## Office hours: when does the bright state come back?

**Lecturer.** Take a model molecule: one bright level at energy 0, coupled by a real $v$ to each dark level $n\varepsilon$, with $n$ running over all integers. The density is $\rho=1/\varepsilon$, and $g=2\pi v^2\rho/\hbar$. Each dark population decays with lifetime $\tau$; the bright level has no other decay. Assumed parameters: $\rho=$ 8 × 10⁵ per meV, $1/g=$ 100 ns, $\tau=$ 500 ns.

### Wrong attempt: the recurrence time is false

**Student.** The dark levels carry phases $e^{-in\varepsilon t/\hbar}$. They are back in step when $\varepsilon t/\hbar=1$, so $T_w=\hbar\rho=$ 0.527 µs. Taking on trust that an echo peaks $2/g$ later at population $(4/e^2)e^{-T_w/\tau}$, I predict 0.189 at 0.727 µs. The decay is visibly reversible.

### The symptom

**Lecturer.** Put $t=\hbar\rho$ into the level $n=1$. What is the real part of its phase factor?

**Student.** $\cos 1=$ 0.540. In step, it would be 1. But surely $2\pi$ is a matter of convention?

**Lecturer.** No, an echo has a date. The faulty line is "$\varepsilon t/\hbar=1$". All factors $e^{-in\varepsilon t/\hbar}$ equal 1 first when $\varepsilon t/\hbar=2\pi$:

$$T=2\pi\hbar/\varepsilon=2\pi\hbar\rho .$$

### The mended derivation

**Student.** Then prove the echo follows that date.

**Lecturer.** Start with amplitude $A(0)=1$ and eliminate the dark amplitudes:

$$\dot A=-\frac{v^2}{\hbar^2}\int_0^t A(t')\,e^{-(t-t')/2\tau}\sum_n e^{-in\varepsilon(t-t')/\hbar}\,dt'.$$

By Poisson's formula the sum is $T\sum_k\delta(t-t'-kT)$. The $k=0$ spike sits at the end of the range and, being even, counts half. Since $v^2T/\hbar^2=g$, with $q=e^{-T/2\tau}$,

$$\dot A(t)=-\frac g2A(t)-g\sum_{k\ge1}q^k\,\theta(t-kT)\,A(t-kT).$$

Laplace transform, with $p=s+g/2$, $z=q\,e^{-sT}$ and $\mathrm{Re}\,s>0$:

$$\tilde A=\frac1{p+gz/(1-z)}=\frac1p-\sum_{k\ge1}z^k\frac g{p^2}\Big(1-\frac gp\Big)^{k-1}.$$

Inverting term by term, with $x_k=g(t-kT)$,

$$A(t)=e^{-gt/2}-\sum_{k\ge1}\theta(t-kT)\,q^k\,\frac{x_k}{k}L^{(1)}_{k-1}(x_k)\,e^{-x_k/2}.$$

For $T<t<2T$ only $k=1$ enters. If $gT\gg1$ and $(g-1/\tau)T\gg1$, the first term drops out near the peak, leaving population $e^{-T/\tau}x_1^2e^{-x_1}$. Its maximum, at $x_1=2$, is $(4/e^2)e^{-T/\tau}$. Without dark decay that is $4/e^2=$ 0.541.

### The size of the error

**Student.** So my echo shape was right and my date wrong. Does it matter here?

**Lecturer.** Your date is early by a factor $2\pi$:

| | Your attempt | Mended |
|---|---|---|
| Recurrence time (µs) | 0.527 | 3.31 |
| First echo peak | 0.189 | 7.24 × 10⁻⁴ |
| Population at 0.727 µs | 0.189 | 6.99 × 10⁻⁴ |

**Student.** Yet without dark decay the Hamiltonian is Hermitian. How can anything be irreversible?

**Lecturer.** Before $T$, $A=e^{-gt/2}$ holds with no echo term. Raise $\rho$ at fixed $g$, and $T$ passes the end of any fixed observation window: that is the no-recurrence limit. If you do watch beyond $T$, the first echo is suppressed by $e^{-T/\tau}$, so it fades when $T\gg\tau$, with $T=2\pi\hbar\rho$.

The peak population of the first echo is plotted against $\rho$ on a logarithmic scale, with $1/g=$ 100 ns held fixed and, for the two falling lines, $\tau=$ 500 ns. Without dark decay the peak stays at $4/e^2$ however dense the levels are; with it, the mended peak falls much more steeply than your attempt predicts, so the gap between the two widens as $\rho$ grows.

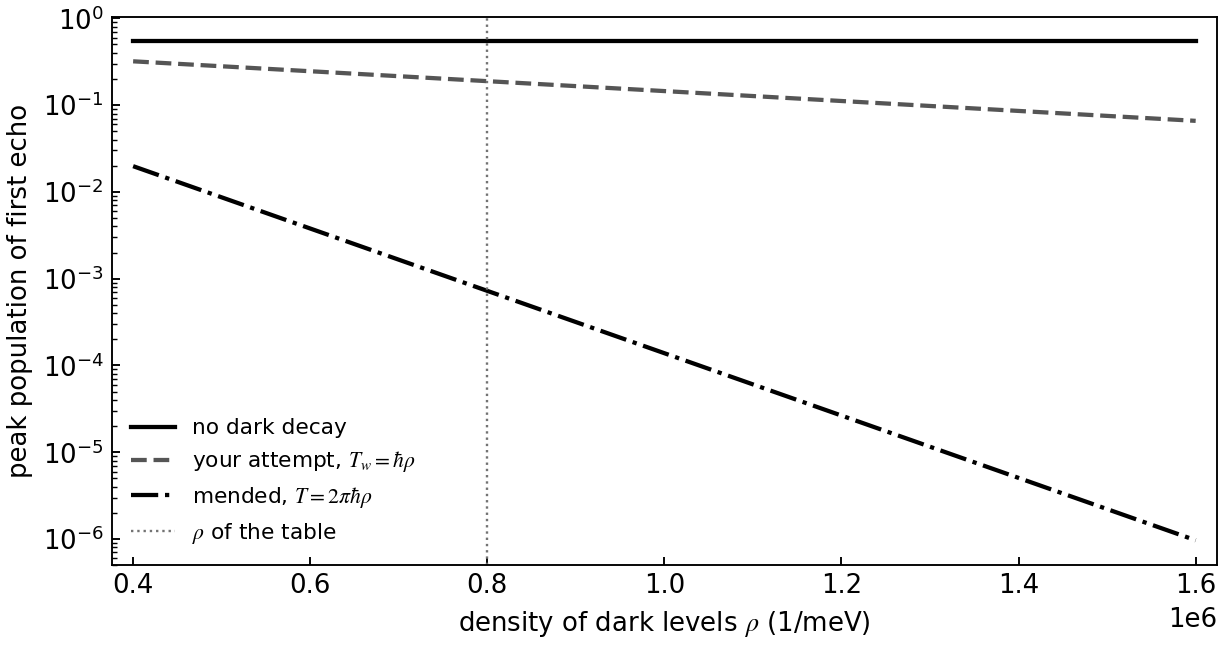

